# How strongly should the electrons avoid each other?

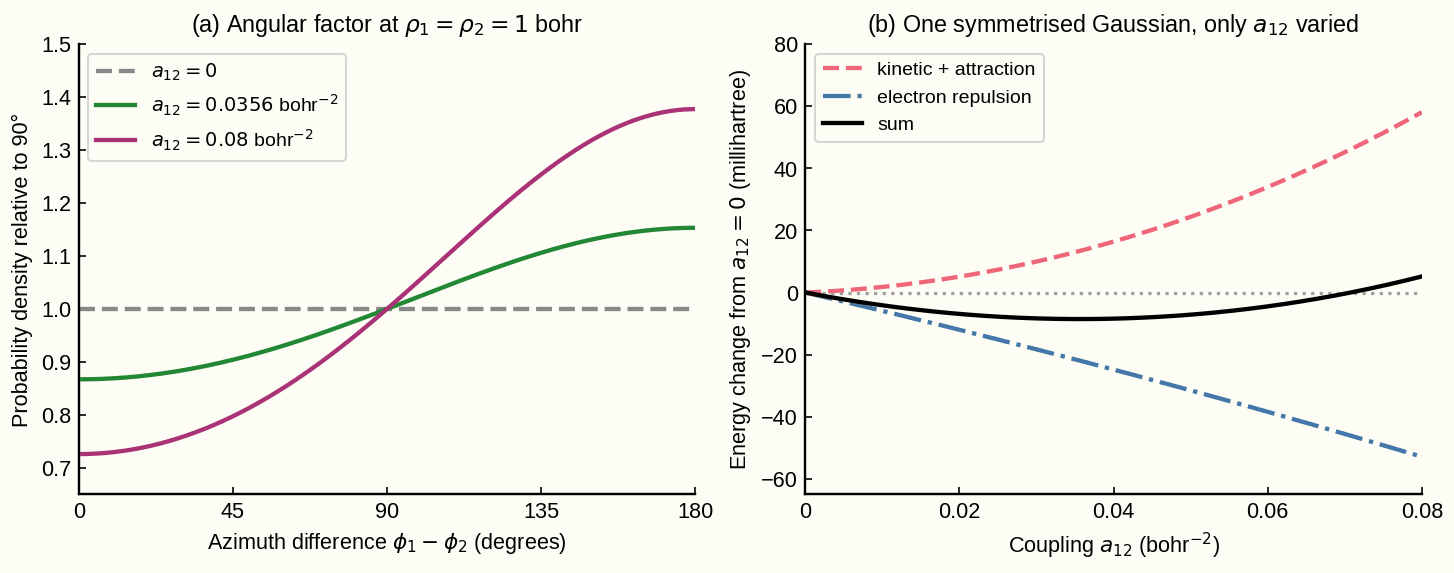

H₂, protons clamped 1.4 bohr apart, one symmetrised Gaussian as the trial function. The coupling $a_{12}$ lets each electron respond to the other's position.

**Panel (a), grey to green.** Grey is flat: neither electron cares on which side of the axis the other sits. Green tilts. Opposite sides beat the same side by $1.15/0.87 \approx 1.3$. Magenta tilts further.

**Panel (b), blue.** More avoidance, less repulsion, all the way across. So magenta should win. But follow black to the right edge, which is magenta's coupling: it ends on the wrong side of the dotted line. Magenta is worse than no coupling at all.

**Red.** Perhaps the gain grows in step with $a_{12}$ while the cost grows faster. Double the coupling from 0.04 to 0.08:

- gain: $53/25 \approx 2.1$
- cost: $58/16 \approx 3.6$

Nearly linear against nearly quadratic.

**Test on black.** A straight gain plus a quadratic cost makes a parabola, lowest midway between its zeros. One zero is at the origin. I read off the other, halve it, and land on green's coupling, within reading error.

Exponents and centres stayed fixed here; readjusting them at each coupling could lower black away from its minimum.